\section*{Harmonic moir\'e trapping and Hubbard parameters}

A smooth moir\'e potential turns a valence band into a lattice of traps. This guide derives the trap frequency, the orbital size, the on-site repulsion, the hopping and the exchange. At each \textbf{Predict} prompt, cover the lines below it and try the step first.

\subsection*{1. Premises}

A valence-band electron has energy $-\hbar^2k^2/2M$ with $M>0$ and feels $V(\mathbf r)=2V\sum_{j=1}^{3}\cos(\mathbf g_j\cdot\mathbf r+\psi)$ with $V>0$. A hole has the opposite energy, so its Hamiltonian is
\begin{equation}
H=\frac{\mathbf p^2}{2M}-2V\sum_{j=1}^{3}\cos(\mathbf g_j\cdot\mathbf r+\psi).
\end{equation}
The two spin-valley states of the hole share this Hamiltonian. The three vectors $\mathbf g_j$ are at angles $2\pi/3$ to one another, have zero sum and have length $g=4\pi/(\sqrt3\,a_M)$, where $a_M$ is the moir\'e period. Choose axes so that
\begin{equation}
\mathbf g_1\cdot\mathbf r=2\beta,\qquad \mathbf g_{2,3}\cdot\mathbf r=\pm\alpha-\beta,\qquad \alpha=\frac{2\pi x}{a_M},\quad \beta=\frac{2\pi y}{\sqrt3\,a_M}.
\end{equation}
The parameters $M$, $V$ and $\psi$ are held fixed when $a_M$ changes.

\subsection*{2. Where the holes sit}

At $\mathbf r_n=(0,\,n a_M/\sqrt3)$ with $n=0,1,2$, all three phases $\mathbf g_j\cdot\mathbf r_n$ equal $4\pi n/3$ modulo $2\pi$. The three cosines then share one local phase $\phi=\psi+4\pi n/3$. One of the three local phases can be chosen, modulo $2\pi$, with $|\phi|\le\pi/3$. Take $|\phi|<\pi/3$ and move the origin to that point.

This point is the single lowest point of the hole energy in a cell. Write $\theta_j$ for the three cosine arguments. A stationary point needs $\sum_j\mathbf g_j\sin\theta_j=0$, hence equal sines, because the linear relations among the $\mathbf g_j$ are multiples of $\sum_j\mathbf g_j=0$. Two cases remain:
\begin{itemize}
\item If all $\theta_j$ are equal modulo $2\pi$, the point is one of the $\mathbf r_n$. The cosine sum is $3\cos\phi>3/2$ at the chosen point and less than $3/2$ at the other two.
\item Otherwise two arguments equal some $\theta$ and the third equals $\pi-\theta$, so the sum is $\cos\theta\le1$.
\end{itemize}

\subsection*{3. The trap frequency}

\textbf{Predict:} which terms survive when the potential is expanded to second order in the displacement $\mathbf u$?

The linear term is proportional to $\sum_j\mathbf g_j\cdot\mathbf u=0$. For three vectors at $2\pi/3$, $\sum_j(\mathbf g_j\cdot\mathbf u)^2=\tfrac32g^2u^2$. Therefore
\begin{equation}
-2V\sum_j\cos(\phi+\mathbf g_j\cdot\mathbf u)=-6V\cos\phi+\tfrac32Vg^2\cos\phi\;u^2+O(u^3).
\end{equation}
Equating the quadratic term to $\tfrac12M\omega^2u^2$ and inserting $g^2=16\pi^2/(3a_M^2)$ gives
\begin{equation}
M\omega^2=\frac{16\pi^2V|\cos\phi|}{a_M^2}.
\end{equation}
Here $\cos\phi>0$. The modulus also covers a particle of positive mass in $+V(\mathbf r)$, which is trapped where $\cos\phi<0$.

\subsection*{4. The orbital size}

Keep the quadratic term. The ground state of the isotropic two-dimensional oscillator is
\begin{equation}
\chi(\mathbf u)=\frac{e^{-u^2/2\ell^2}}{\sqrt\pi\,\ell},\qquad \ell=\sqrt{\frac{\hbar}{M\omega}},
\end{equation}
with zero-point energy $\hbar\omega$, one half from each direction.

\textbf{Predict:} if $a_M$ doubles, does $\ell$ double?

It does not. Since $\omega\propto1/a_M$,
\begin{equation}
\ell=\left(\frac{\hbar^2a_M^2}{16\pi^2MV|\cos\phi|}\right)^{1/4}\propto\sqrt{a_M}.
\end{equation}
The orbital grows, but its size relative to the period falls as $a_M^{-1/2}$.

\subsection*{5. The on-site repulsion}

Let two holes in opposite spin-valley states occupy $\chi$, and let them repel through $e^2/(4\pi\varepsilon_0\varepsilon s)$ at separation $s$, with a constant $\varepsilon$. The Hubbard $U$ is the expectation value of this repulsion.

\textbf{Predict:} what is the distribution of the separation vector $\mathbf s$?

Each position has the Gaussian density $e^{-u^2/\ell^2}/(\pi\ell^2)$. The difference of two independent Gaussian variables is Gaussian and its variance is the sum of theirs, so the density of $\mathbf s$ is $e^{-s^2/2\ell^2}/(2\pi\ell^2)$. The area element $2\pi s\,ds$ cancels the $1/s$:
\begin{equation}
\left\langle\frac1s\right\rangle=\frac1{\ell^2}\int_0^\infty e^{-s^2/2\ell^2}\,ds=\sqrt{\frac\pi2}\,\frac1\ell .
\end{equation}
Hence, in SI units,
\begin{equation}
U=\sqrt{\frac\pi2}\,\frac{e^2}{4\pi\varepsilon_0\varepsilon\,\ell}\propto a_M^{-1/2}.
\end{equation}
In Gaussian units this reads $U=\sqrt{\pi/2}\,e^2/(\varepsilon\ell)$.

The product state has energy $2\hbar\omega+U$ in the harmonic trap. By the variational principle the two-hole ground state lies no higher, so $U$ is an upper bound on the interaction cost in that trap.

\subsection*{6. The hopping}

Keep nearest-neighbour hopping $-t$ on the triangular lattice of traps. With three neighbour vectors $\mathbf a_i$ of zero sum, the band is $E=E_0-2t\sum_i\cos(\mathbf k\cdot\mathbf a_i)$. The cosine sum runs from $3$ at $\Gamma$ to $-3/2$ at $K$, so
\begin{equation}
t=\frac{E_K-E_\Gamma}{9}.
\end{equation}

Now measure length in units of $a_M$ and energy in units of $V$, from the trap bottom. With $\boldsymbol\xi=\mathbf r/a_M$,
\begin{equation}
\frac HV=-\frac{\eta^2}{2}\nabla_\xi^2+w(\boldsymbol\xi),\qquad \eta=\frac{\hbar}{a_M\sqrt{MV}}.
\end{equation}
The function $w\ge0$ depends on $\phi$ but not on $a_M$.

\textbf{Predict:} where does $a_M$ enter the tunnelling exponent?

It enters through $\eta$, which acts as a scaled Planck constant. Simon's theorem on the width of the lowest band applies to a smooth periodic $w$ with one non-degenerate zero per cell; sections 2 and 3 established these conditions. As $\eta\to0$ it gives
\begin{equation}
\eta\,\ln\frac{9t}{V}\to-S,\qquad S=\min\int\sqrt{2w}\,|d\boldsymbol\xi|,
\end{equation}
where the minimum is over paths joining distinct trap centres. Since $1/\eta\propto a_M$, the leading exponential dependence for large $a_M$ is
\begin{equation}
t\sim e^{-\kappa a_M},\qquad \kappa=\frac{S\sqrt{MV}}{\hbar}.
\end{equation}
Here $\sim$ means that $\ln(t/V)/a_M\to-\kappa$; the prefactor is not fixed.

\textbf{The constant for $\phi=0$.} In this case $w=2(3-\cos2\beta-2\cos\alpha\cos\beta)$. On the straight line between neighbouring centres, $\beta=0$ and $w=8\sin^2(\pi\xi_x)$. The action of this line is
\begin{equation}
\int_0^1 4\sin(\pi\xi_x)\,d\xi_x=\frac8\pi .
\end{equation}
Could a curved path cost less? Compare $w$ with its value on the line:
\begin{equation}
w(\alpha,\beta)-w(\alpha,0)=4(1-\cos\beta)(1+\cos\beta+\cos\alpha).
\end{equation}
Consider the hexagonal cell nearest to one centre. Reflections that leave $w$ unchanged fold any path from the centre to the cell edge into the sector within $\pi/6$ of the $x$ axis. There $|\beta|\le\pi/3$, so the difference is not negative. Reaching the edge at $\xi_x=1/2$ therefore costs at least half the straight-line action, $4/\pi$. A path between distinct centres must leave the first cell and finally enter the last one, and pays this cost twice. Hence
\begin{equation}
S=\frac8\pi,\qquad \kappa=\frac{8\sqrt{MV}}{\pi\hbar}\qquad(\phi=0).
\end{equation}
The same comparison shows that the lowest barrier between traps is 8 times $V$, at the midpoint of the line.

\subsection*{7. The superexchange}

Put one hole on each of two neighbouring sites, with hopping $t$ and on-site repulsion $U$ as the complete model.

\textbf{Predict:} which spin state gains energy from virtual hopping?

The triplet cannot hop, by the Pauli principle, and has energy $0$. The singlet couples with amplitude of modulus $2t$ to the even combination of the doubly occupied states, which has energy $U$. Its energy solves $E^2-UE-4t^2=0$, and the lower root gives
\begin{equation}
J=E_{\rm triplet}-E_{\rm singlet}=\frac{\sqrt{U^2+16t^2}-U}{2}\to\frac{4t^2}{U}\qquad(t/U\to0).
\end{equation}
In the convention $J\,\mathbf S_1\cdot\mathbf S_2$ the triplet-singlet splitting is $J$, and $J>0$ is antiferromagnetic. On the lattice with one hole per site, each second-order process moves a hole across one bond and restores single occupancy across that same bond. The pair result therefore applies bond by bond.

\subsection*{8. Illustration: holes in a WSe$_2$/MoSe$_2$ model}

Take rigid layers with the compiled bulk lattice constants at 300 K (arXiv:1605.07067): $a_1=$ 3.282 \AA{} for WSe$_2$ and $a_2=$ 3.289 \AA{} for MoSe$_2$. Using these for the single layers is a model assumption. The moir\'e vector is the difference of two layer reciprocal vectors of lengths $4\pi/(\sqrt3a_i)$ at twist angle $\theta$, so
\begin{equation}
a_M=\frac{a_1a_2}{\sqrt{a_1^2+a_2^2-2a_1a_2\cos\theta}}.
\end{equation}
The remaining parameters are assumed: $M=$ 0.4 $m_e$, $V=$ 15 meV, $\varepsilon=$ 10 and $\phi=0$.

The exponential law leaves the prefactor of $t$ open, so obtain $t$ from the band energies of the full cosine potential. In plane waves with wavevector $p\mathbf b_1+q\mathbf b_2$, where $|\mathbf b_i|=g$ and $\mathbf b_1\cdot\mathbf b_2=g^2/2$, the matrix of $H/V$ has
\begin{equation}
\text{diagonal entries}\quad \frac{8\pi^2\eta^2}{3}(p^2+pq+q^2)+6
\end{equation}
and entries $-1$ between plane waves that differ by one of the six shortest moir\'e vectors. At $\Gamma$, $p$ and $q$ are the integers from $-6$ to $6$; at $K$, both are shifted by $1/3$. The lowest eigenvalues give $t=(E_K-E_\Gamma)/9$.

\begin{center}
\begin{tabular}{lccc}
$\theta$ (degrees) & 1 & 2 & 3\\ \hline
$a_M$ (nm) & 18.7 & 9.40 & 6.27\\
$\hbar\omega$ (meV) & 35.9 & 71.5 & 107\\
$\ell$ (nm) & 2.30 & 1.63 & 1.33\\
$U$ (meV) & 78.4 & 111 & 135\\
$t$ (meV) & 2.3 × 10⁻⁴ & 0.22 & 1.9\\
$J=4t^2/U$ (meV) & 2.6 × 10⁻⁹ & 0.0017 & 0.11
\end{tabular}
\end{center}

At all three angles the harmonic zero-point energy $\hbar\omega$ lies below the barrier of 120 meV, and $t$ is less than a tenth of $U$. The repulsion $U$ exceeds the level spacing $\hbar\omega$, so the entries for $U$ and $J$ belong to the model restricted to the lowest harmonic orbital, in which $U$ is the upper bound of section 5. Reducing the twist from 3 to 1 degrees lowers $U$ by a factor of 1.73, while $t$ falls by a factor of 8500 and $J$ by a factor of 4.2 × 10⁷.

The plot below shows $U$, $t$ and $J=4t^2/U$ against the twist angle on a logarithmic energy scale, with $M=$ 0.4 $m_e$, $V=$ 15 meV, $\varepsilon=$ 10 and $\phi=0$ held fixed. The curve for $U$ is nearly flat, while those for $t$ and $J$ fall ever more steeply as the twist is reduced.

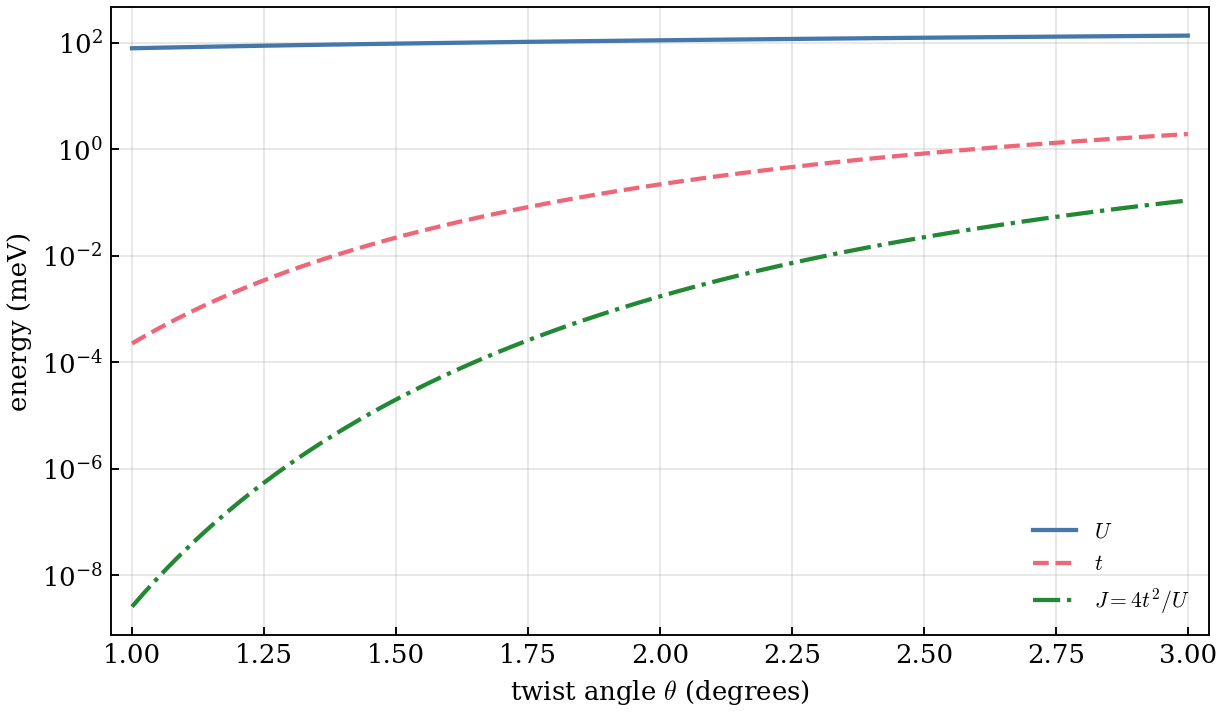

